# Multicomponent TDDFT: Runge–Gross mapping and Kohn–Sham scheme

**Conventions.** Atomic units are used: $\hbar$ and the electron mass equal 1, lengths are in bohr and energies in hartree. The system is nonrelativistic and has $N_e$ electrons and $N_n$ distinguishable nuclei. Its interactions are independent of spin and invariant under translations and, in three dimensions, rotations. Integrals over all electron coordinates include the spin sums. Wave functions are normalised, and surface terms vanish in partial integrations. The sign $\doteq$ means equality up to an additive function of time alone.

## Problem 1. The body-fixed frame and the two densities

Separate the total centre of mass and refer the electrons to a frame attached to the nuclei. Show that in the internal coordinates $q$ the kinetic energy is

$$T=-\tfrac12\sum_{a,b}\partial_a\,g^{ab}(q)\,\partial_b \tag{1}$$

with a symmetric, positive definite matrix $g$. Identify the potentials conjugate to the electron density and to the nuclear $N$-body density.

**Solution.** Let the nuclei have total mass $M_N$ and centre of mass $X_N$. Their relative positions are given by the Jacobi vectors $R=(R_1,\dots,R_{N_n-1})$. The vector $R_\alpha$ joins the centre of mass of the first $\alpha$ nuclei to nucleus $\alpha+1$, and $\mu_\alpha$ is the reduced mass of these two bodies. The nuclear kinetic energy is then

$$-\frac{\nabla_{X_N}^2}{2M_N}+T_n,\qquad T_n=-\sum_\alpha\frac{\nabla_{R_\alpha}^2}{2\mu_\alpha}.$$

For electrons at $x_j$, introduce $y_j=x_j-X_N$ and the total centre of mass $X$, which carries the mass $M_t=M_N+N_e$. The chain rule gives

$$\nabla_{x_j}=\nabla_{y_j}+\frac{\nabla_X}{M_t},\qquad \nabla_{X_N}=\frac{M_N}{M_t}\nabla_X-\sum_j\nabla_{y_j}.$$

The mixed terms in $\nabla_X$ and $\nabla_{y_j}$ cancel in the kinetic energy. After removal of $-\nabla_X^2/2M_t$ there remains

$$T=T_n-\frac12\sum_j\nabla_{y_j}^2-\frac{1}{2M_N}\Big(\sum_j\nabla_{y_j}\Big)^2 .$$

This is a positive definite quadratic form in the momenta, with a constant matrix $g_0$.

The body-fixed coordinates are $r_j=O(R)\,y_j$. The rotation $O(R)$ is taken to be smooth on a connected domain of nuclear configurations; for motion on a line, $O=1$. The Jacobian matrix $P$ of the map to $q=(R,r_1,\dots,r_{N_e})$ is block triangular with determinant 1. The volume element is therefore unchanged, and (1) holds with the positive definite matrix $g=Pg_0P^{\mathsf T}$.

Write $T=T_n+\sum_j\hat t_j+T_{\rm mpc}$, where $\hat t=-\nabla_r^2/2m$ and $1/m=1+1/M_N$. The remainder $T_{\rm mpc}$ contains the mass-polarisation terms between different electrons and the Coriolis terms generated by $O(R)$. We consider Hamiltonians $H=H_0+U(t)$ with

$$H_0=T+W_{nn}(R)+\sum_{i<j}W_{ee}(r_i,r_j)+\sum_jW_{en}(r_j,R),$$

$$U(t)=\sum_jv(r_j,t)+V(R,t).$$

Here $W_{en}(r,R)$ is the interaction of one electron with all nuclei. The densities are

$$n(r,t)=N_e\int|\Psi(R,r,r_2,\dots,t)|^2\,dR\,dr_2\cdots dr_{N_e},$$

$$\Gamma(R,t)=\int|\Psi|^2\,dr_1\cdots dr_{N_e}.$$

For any function $u(q)=\sum_ju_e(r_j)+u_n(R)$, the antisymmetry of $\Psi$ in the electrons gives

$$\langle u\rangle=\int n\,u_e\,dr+\int\Gamma\,u_n\,dR. \tag{2}$$

With $u=U$, this shows that $v$ is conjugate to $n$ and $V$ to $\Gamma$.

## Problem 2. The first response to a change of potential

Two states $\Psi$ and $\Psi'$ evolve from the same $\Psi_0$ under $H=H_0+U$ and $H'=H_0+U'$, where

$$U-U'=\frac{t^\ell}{\ell!}\,u(q)+O(t^{\ell+1})$$

for an integer $\ell\ge0$. Assume that the potentials and states are smooth enough for their Taylor expansions at $t=0$ to be inserted into the expectation values below. Find the leading term of $\Delta(t)=\langle u\rangle_\Psi-\langle u\rangle_{\Psi'}$.

**Solution.** The difference of the states vanishes at $t=0$ and obeys

$$i\partial_t(\Psi-\Psi')=H'(\Psi-\Psi')+(U-U')\Psi .$$

Comparison of powers of $t$ gives $\Psi-\Psi'=O(t^{\ell+1})$.

Since $u$ commutes with all potentials, Ehrenfest's theorem gives $d\langle u\rangle/dt=\langle J\rangle$ in both systems, with the same operator $J=i[T,u]$. Hence $\Delta(0)=\dot\Delta(0)=0$. A second application gives

$$\ddot\Delta=\langle i[H',J]\rangle_\Psi-\langle i[H',J]\rangle_{\Psi'}+\langle i[U-U',J]\rangle_\Psi .$$

The first two terms contain the same operator, so their difference is $O(t^{\ell+1})$. For the third term, (1) yields

$$[T,u]=-\sum_{a,b}\Big[g^{ab}(\partial_au)\,\partial_b+\tfrac12\partial_a\big(g^{ab}\partial_bu\big)\Big],$$

where the last term is a multiplicative function. It follows that

$$i[u,J]=-[u,[T,u]]=-\sum_{a,b}g^{ab}\,\partial_au\,\partial_bu .$$

To leading order the third term is evaluated in $\Psi_0$. Two integrations over time give

$$\boxed{\Delta(t)=-\frac{t^{\ell+2}}{(\ell+2)!}\int|\Psi_0|^2\sum_{a,b}g^{ab}\,\partial_au\,\partial_bu\;dq+O(t^{\ell+3})} \tag{3}$$

## Problem 3. The Runge–Gross mapping

Keep the premises of Problem 2. Let the potentials be analytic in time on the interval considered, including $t=0$, and let $\Psi_0$ vanish on no open set. Prove that, for this fixed $\Psi_0$, the pair $(n,\Gamma)$ determines $(v,V)$ up to functions of time.

**Solution.** A term $c(t)$ in $U$ multiplies $\Psi$ by the phase $\exp(-i\int_0^tc\,dt')$ and changes neither density. Such terms cannot be recovered from the densities.

Suppose that at least one of $v-v'$ and $V-V'$ is more than a function of time. By analyticity there is a lowest order $\ell$ at which at least one of

$$u_e(r)=\partial_t^\ell(v-v')\big|_{t=0},\qquad u_n(R)=\partial_t^\ell(V-V')\big|_{t=0}$$

is not constant. The lower Taylor coefficients are constants and are removed by a phase. Problem 2 then applies with $u=\sum_ju_e(r_j)+u_n(R)$.

The $r_j$ and $R$ are independent variables on a connected domain, so the gradient of $u$ is nonzero on some open set. Because $g$ is positive definite and $\Psi_0$ does not vanish throughout that set, the integral in (3) is strictly positive. Thus $\Delta(t)\ne0$ for small $t>0$. By (2),

$$\Delta(t)=\int(n-n')\,u_e\,dr+\int(\Gamma-\Gamma')\,u_n\,dR,$$

so at least one of the two densities differs between the systems. The contrapositive is the theorem:

$$\boxed{n=n'\ \text{and}\ \Gamma=\Gamma'\quad\Longrightarrow\quad v\doteq v'\ \text{and}\ V\doteq V'}$$

The potentials and $\Psi_0$ fix $\Psi(t)$ up to a time-dependent phase. The expectation value of any given operator is therefore a functional of $n$, $\Gamma$ and $\Psi_0$.

## Problem 4. The Kohn–Sham equations and their Hartree level

Assume that potentials $v_S(r,t)$ and $V_S(R,t)$ exist for which

$$H_S=T_n+V_S(R,t)+\sum_j\big[\hat t_j+v_S(r_j,t)\big]$$

reproduces $n$ and $\Gamma$. Let its initial state be a nuclear function $\chi_0$ times a Slater determinant $\Phi_0$, and let this auxiliary system satisfy the premises of Problem 3. Derive its equations of motion, show that its potentials are unique, and find their mean-field parts.

**Solution.** The operator $H_S$ is a sum of a nuclear term and one-electron terms. It preserves the product form, and each factor evolves separately:

$$\boxed{i\partial_t\chi=\big[T_n+V_S(R,t)\big]\chi,\qquad i\partial_t\varphi_j=\big[\hat t+v_S(r,t)\big]\varphi_j} \tag{4}$$

The densities are $\Gamma=|\chi|^2$ and $n=\sum_j|\varphi_j|^2$, summed over the occupied spin orbitals. The state $\chi_0\Phi_0$ has to reproduce both densities and their first time derivatives at $t=0$, because the initial value of $d\langle u\rangle/dt=\langle J\rangle$ is independent of the potentials.

The kinetic energy of $H_S$ has the form (1) with a constant, positive diagonal matrix, and the proof of Problem 3 did not use the form of the interactions. Hence $v_S$ and $V_S$ are unique up to functions of time.

For the mean-field parts, omit $T_{\rm mpc}$ and insert a product $\chi\Phi$ into the interacting Schrödinger equation. Projection on $\Phi$ replaces $\sum_jW_{en}(r_j,R)$ by its electronic average in the equation for $\chi$. Projection on $\chi$ replaces each $W_{en}(r_j,R)$ by its nuclear average in the equation for $\Phi$. The other averaged terms are functions of time and go into phases. The two averages are

$$\boxed{V_{en}(R,t)=\int n(r,t)\,W_{en}(r,R)\,dr,\qquad v_{en}(r,t)=\int\Gamma(R,t)\,W_{en}(r,R)\,dR} \tag{5}$$

The classical field of the electrons is $v_{ee}(r,t)=\int n(r',t)\,W_{ee}(r,r')\,dr'$. The exchange-correlation potentials are defined as the remainders in

$$v_S=v+v_{ee}+v_{en}+v_{xc},\qquad V_S=V+W_{nn}+V_{en}+V_{xc}. \tag{6}$$

By the two uniqueness statements, $v_{xc}$ and $V_{xc}$ are functionals of $n$, $\Gamma$ and the two initial states, up to functions of time. They include the effect of $T_{\rm mpc}$. The Hartree level is defined by $v_{xc}=V_{xc}=0$. At this level the equations (4) are coupled through (5): the electrons move in a potential set by $\Gamma$, and the nuclei in a potential set by $n$.

## Problem 5. The potential behind a Gaussian density

A particle of mass $m_0$ on a line has the density

$$\rho(x,t)=\frac{e^{-z^2/2\sigma^2}}{\sqrt{2\pi}\,\sigma},\qquad z=x-\bar x(t),$$

with a prescribed centre $\bar x(t)$ and width $\sigma(t)$. Construct its wave function and the potential $\mathcal V$ that generates it.

**Solution.** Insert $\sqrt\rho\,e^{i\theta}$ into the Schrödinger equation. The imaginary and real parts give

$$\partial_t\rho+\frac{\partial_x(\rho\,\partial_x\theta)}{m_0}=0,\qquad \mathcal V=-\partial_t\theta-\frac{(\partial_x\theta)^2}{2m_0}+\frac{\partial_x^2\sqrt\rho}{2m_0\sqrt\rho}.$$

With zero current at infinity, the first equation fixes the velocity field $\partial_x\theta/m_0=\dot{\bar x}+z\dot\sigma/\sigma$. Therefore

$$\theta\doteq m_0\Big(\dot{\bar x}\,z+\frac{\dot\sigma}{2\sigma}z^2\Big).$$

The two phase terms in $\mathcal V$ add up to $-m_0\ddot{\bar x}z-m_0\ddot\sigma z^2/2\sigma+m_0\dot{\bar x}^2/2$. The last term equals $z^2/(8m_0\sigma^4)-1/(4m_0\sigma^2)$. Together they give

$$\boxed{\mathcal V\doteq\frac12\Big(\frac{1}{4m_0\sigma^4}-\frac{m_0\ddot\sigma}{\sigma}\Big)(x-\bar x)^2-m_0\ddot{\bar x}\,x} \tag{7}$$

## Problem 6. Solution of a harmonic electron–nucleus model

One electron and two distinguishable nuclei of equal mass $M$ move on a line. In the body-fixed frame the nuclei sit at $\mp R/2$, with $R$ ranging over the real line. The interactions are

$$W_{en}=\frac{k_1}{2}\Big(r+\frac R2\Big)^2+\frac{k_2}{2}\Big(r-\frac R2\Big)^2,\qquad W_{nn}=\frac K2(R-d)^2,$$

with positive spring constants, $k_1\ne k_2$ and $W_{ee}=0$. The system starts in the ground state of $H_0$ and is driven by $v=-F(t)\,r$ and $V=-G(t)\,R$. Find $\Psi$, $n$ and $\Gamma$.

**Solution.** Problem 1 gives $\mu=M/2$, $m=2M/(2M+1)$ and $T_{\rm mpc}=0$. Up to a constant, the total interaction is

$$W=\tfrac12\kappa_er^2+\lambda rR+\tfrac12\kappa_nR^2-KdR,$$

$$\kappa_e=k_1+k_2,\qquad \lambda=\frac{k_1-k_2}{2},\qquad \kappa_n=K+\frac{\kappa_e}{4}.$$

Since $\kappa_e\kappa_n-\lambda^2=\kappa_eK+k_1k_2>0$, it has a minimum, located at

$$R_0=\frac{\kappa_eKd}{\kappa_e\kappa_n-\lambda^2},\qquad r_0=-\frac{\lambda R_0}{\kappa_e}.$$

*Ground state.* In the coordinates $\xi=\big(\sqrt m\,(r-r_0),\sqrt\mu\,(R-R_0)\big)$ the Hamiltonian is $-\frac12\nabla_\xi^2+\frac12\xi^{\mathsf T}A\xi$ plus a constant, where

$$A=\begin{pmatrix}\omega_e^2&\gamma\\ \gamma&\omega_n^2\end{pmatrix},\qquad \omega_e^2=\frac{\kappa_e}{m},\quad \omega_n^2=\frac{\kappa_n}{\mu},\quad \gamma=\frac{\lambda}{\sqrt{m\mu}}.$$

The eigenvalues of $A$ are

$$\Omega_\pm^2=\tfrac12(\omega_e^2+\omega_n^2)\pm\sqrt{\tfrac14(\omega_e^2-\omega_n^2)^2+\gamma^2}.$$

The product of the ground states of the two normal modes is $\Psi_0\propto\exp(-\frac12\xi^{\mathsf T}B\xi)$, with $B$ the positive square root of $A$. Put $s=\Omega_++\Omega_-$ and $D=\Omega_+\Omega_-$. The Cayley–Hamilton theorem, $B^2-sB+D\mathbb 1=0$, gives $B=(A+D\mathbb 1)/s$. The covariance matrix of $|\Psi_0|^2$ in $\xi$ is $B^{-1}/2$, so both densities are Gaussian, with variances

$$\sigma_r^2=\frac{\omega_n^2+D}{2msD},\qquad \sigma_R^2=\frac{\omega_e^2+D}{2\mu sD}. \tag{8}$$

*Driven state.* Try

$$\Psi=\Psi_0(r-\delta_r,R-\delta_R)\,\exp\!\big[i\big(m\dot\delta_r\,r+\mu\dot\delta_R\,R+\theta_0(t)\big)\big].$$

In the Schrödinger equation the terms with first derivatives of $\Psi_0$ cancel. The eigenvalue equation of the shifted $\Psi_0$ leaves the difference $W(r,R)-W(r-\delta_r,R-\delta_R)$, which is linear in $r$ and $R$. The terms independent of position fix $\theta_0$, and the coefficients of $r$ and $R$ require

$$m\ddot\delta_r+\kappa_e\delta_r+\lambda\delta_R=F,\qquad \mu\ddot\delta_R+\lambda\delta_r+\kappa_n\delta_R=G. \tag{9}$$

With zero initial displacements and velocities, this $\Psi$ is the exact solution. The densities $n$ and $\Gamma$ keep the variances (8) and are centred at $\bar r=r_0+\delta_r$ and $\bar R=R_0+\delta_R$.

## Problem 7. The mapping in the model

(a) Recover the drives from the densities, and show that $n$ alone does not determine them. (b) Solve (9) for $G=0$ and a constant force $F$ acting for $t\ge0$, and check (3).

**Solution.** (a) The first moments of $n$ and $\Gamma$ give $\delta_r(t)$ and $\delta_R(t)$. Equations (9), read from left to right, then give $F$ and $G$. They are the Runge–Gross map for this family of drives.

For any constant $\beta$, the drives

$$F=\lambda\beta t^2,\qquad G=2\mu\beta+\kappa_n\beta t^2$$

produce $\delta_r=0$ and $\delta_R=\beta t^2$. The electron density is then that of the undriven system, although both potentials depend on $\beta$. The nuclear density is needed to distinguish these cases.

(b) A normal mode starting at rest responds to a unit constant force with $h_\pm=(1-\cos\Omega_\pm t)/\Omega_\pm^2$. The projectors on the modes are $(A-\Omega_\mp^2\mathbb 1)/(\Omega_\pm^2-\Omega_\mp^2)$. Applying them to the mass-weighted force $(F/\sqrt m,\,0)$ gives

$$\delta_r=\frac Fm\,\frac{(\omega_e^2-\Omega_-^2)h_++(\Omega_+^2-\omega_e^2)h_-}{\Omega_+^2-\Omega_-^2},\qquad \delta_R=\frac{F\lambda}{m\mu}\,\frac{h_+-h_-}{\Omega_+^2-\Omega_-^2}. \tag{10}$$

Since $h_\pm=t^2/2-\Omega_\pm^2t^4/24+\dots$, the leading terms are $\delta_r=Ft^2/2m$ and $\delta_R=-F\lambda t^4/(24m\mu)$. Comparison with the undriven system corresponds to $\ell=0$ and $u=-Fr$, so

$$\Delta=-F\delta_r=-\frac{F^2t^2}{2m}+O(t^4).$$

This agrees with (3), because $g^{rr}=1/m$ and $(\partial_ru)^2=F^2$.

## Problem 8. The Kohn–Sham system of the model

(a) Find the Kohn–Sham, Hartree and exchange-correlation potentials. (b) Determine what the Hartree level reproduces, and take the limit of heavy nuclei. (c) Evaluate the results for the assumed model parameters $M$ = 2000, $k_1$ = 0.8, $k_2$ = 0.2, $K$ = 0.1 and $d$ = 4, with $G=0$ and a constant force $F$ = 0.02, at the time $t_1$ = 200, all in atomic units.

**Solution.** (a) Choose $\varphi(r,0)=\sqrt{n(r,0)}$ and $\chi_0=\sqrt{\Gamma(R,0)}$, which match the vanishing initial velocities. Problem 5 with constant widths gives, up to time-dependent phases,

$$\varphi=\sqrt n\;e^{im\dot{\bar r}r},\qquad \chi=\sqrt\Gamma\;e^{i\mu\dot{\bar R}R}.$$

By (7), the potentials are

$$v_S\doteq\tfrac12\kappa_e^S(r-\bar r)^2-m\ddot{\bar r}\,r,\qquad V_S\doteq\tfrac12\kappa_n^S(R-\bar R)^2-\mu\ddot{\bar R}\,R, \tag{11}$$

and (8) gives their curvatures:

$$\kappa_e^S=\frac{1}{4m\sigma_r^4}=\frac{ms^2D^2}{(\omega_n^2+D)^2},\qquad \kappa_n^S=\frac{1}{4\mu\sigma_R^4}=\frac{\mu s^2D^2}{(\omega_e^2+D)^2}.$$

For this model the existence assumed in Problem 4 is thus proved by construction.

The Hartree integrals (5) are

$$v_{en}\doteq\tfrac12\kappa_er^2+\lambda\bar R\,r,\qquad V_{en}\doteq\tfrac18\kappa_eR^2+\lambda\bar r\,R.$$

Add the external potentials and $W_{nn}$, complete the squares, and use (9) together with the conditions for the minimum of $W$:

$$v+v_{en}\doteq\tfrac12\kappa_e(r-\bar r)^2-m\ddot{\bar r}\,r,$$

$$V+W_{nn}+V_{en}\doteq\tfrac12\kappa_n(R-\bar R)^2-\mu\ddot{\bar R}\,R.$$

Subtraction from (11), as prescribed by (6), leaves

$$\boxed{v_{xc}\doteq\tfrac12(\kappa_e^S-\kappa_e)(r-\bar r)^2,\qquad V_{xc}\doteq\tfrac12(\kappa_n^S-\kappa_n)(R-\bar R)^2} \tag{12}$$

With one electron, $W_{ee}=0$ and $T_{\rm mpc}=0$, these potentials describe electron–nucleus correlation. Each moves rigidly with its density and exerts zero mean force on it.

(b) At the Hartree level, Ehrenfest's theorem applied to (4) gives the equations (9) for the centres. Started from the Hartree ground state, which is centred at $(r_0,R_0)$, the scheme therefore reproduces $\bar r(t)$, $\bar R(t)$ and both frequencies $\Omega_\pm$. By (7), its densities move rigidly with the variances

$$\sigma_{r,H}^2=\frac{1}{2\sqrt{m\kappa_e}},\qquad \sigma_{R,H}^2=\frac{1}{2\sqrt{\mu\kappa_n}}.$$

To compare the widths, use $\sigma_r^2=(B^{-1})_{11}/2m$ and $A=B^2$. Since $B$ is positive definite and $B_{12}=\gamma/s\ne0$,

$$\kappa_e^S=m\Big(B_{11}-\frac{B_{12}^2}{B_{22}}\Big)^2<m\big(B_{11}^2+B_{12}^2\big)=\kappa_e .$$

Exchanging the indices, with $\mu$ in place of $m$, gives $\kappa_n^S<\kappa_n$. Both potentials in (12) have negative curvature, and both Hartree densities are too narrow.

Now let $M\to\infty$ at fixed spring constants. Then $\omega_n^2$ falls as $1/\mu$, while $D^2=(\kappa_e\kappa_n-\lambda^2)/m\mu$ makes $D$ fall as $\mu^{-1/2}$, and $s\to\omega_e$. Hence

$$\kappa_e^S\to\kappa_e,\qquad \kappa_n^S\to\kappa_n-\frac{\lambda^2}{\kappa_e}.$$

The second limit is the curvature of $\min_rW(r,R)$. This is the Born–Oppenheimer curvature, because the electronic zero-point energy at fixed $R$ is independent of $R$. The curvature of $v_{xc}$ vanishes in the limit, whereas that of $V_{xc}$ tends to $-\lambda^2/\kappa_e$.

(c) The assumed parameters give $\lambda$ = 0.300, $\Omega_+$ = 1.0002 and $\Omega_-$ = 0.01612. Equations (8) to (12) give the following values for the model, in atomic units.

| Quantity | Electron | Nuclear coordinate |
|---|---|---|
| Hartree curvature $\kappa$ | 1.000 | 0.3500 |
| Kohn–Sham curvature $\kappa^S$ | 0.9892 | 0.2600 |
| Correlation curvature $\kappa^S-\kappa$ | −0.0108 | −0.0900 |
| Width $\sigma$ | 0.7091 | 0.1761 |
| Hartree width $\sigma_H$ | 0.7072 | 0.1635 |
| Centre at $t=0$ | −0.4615 | 1.538 |
| Centre at $t_1$ | −0.4380 | 1.492 |
| Mean force $m\ddot{\bar r}$ or $\mu\ddot{\bar R}$ at $t_1$ | 0.0103 | 0.00908 |

The Kohn–Sham curvatures, the centres at $t_1$ and the mean forces specify both potentials (11) at that time. The nuclear correlation curvature lies within one percent of its heavy-nucleus limit $-\lambda^2/\kappa_e$ = −0.0900. The Hartree level underestimates the electronic width by 0.27 % and the nuclear width by 7.2 %. With the potentials (12) included, the coupled equations (4) reproduce both $n(r,t)$ and $\Gamma(R,t)$ of the model at all times.

The nuclear mass $M$ is varied in the plot of the ratios $\kappa_e^S/\kappa_e$ and $\kappa_n^S/\kappa_n$, with $k_1$ = 0.8, $k_2$ = 0.2 and $K$ = 0.1 held fixed. Both ratios stay below the Hartree value 1, so both correlation potentials (12) have negative curvature. As $M$ grows, the electronic ratio rises towards 1, whereas the nuclear ratio falls to the Born–Oppenheimer limit $1-\lambda^2/(\kappa_e\kappa_n)$ = 0.743.

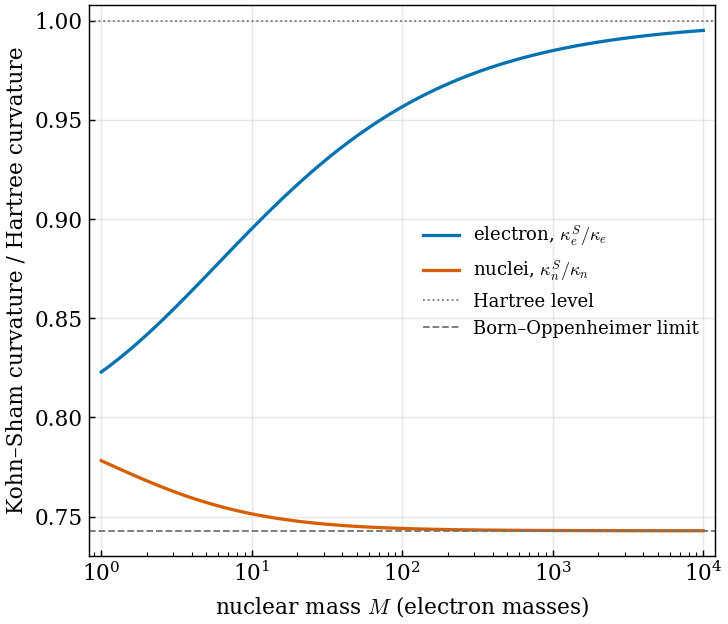

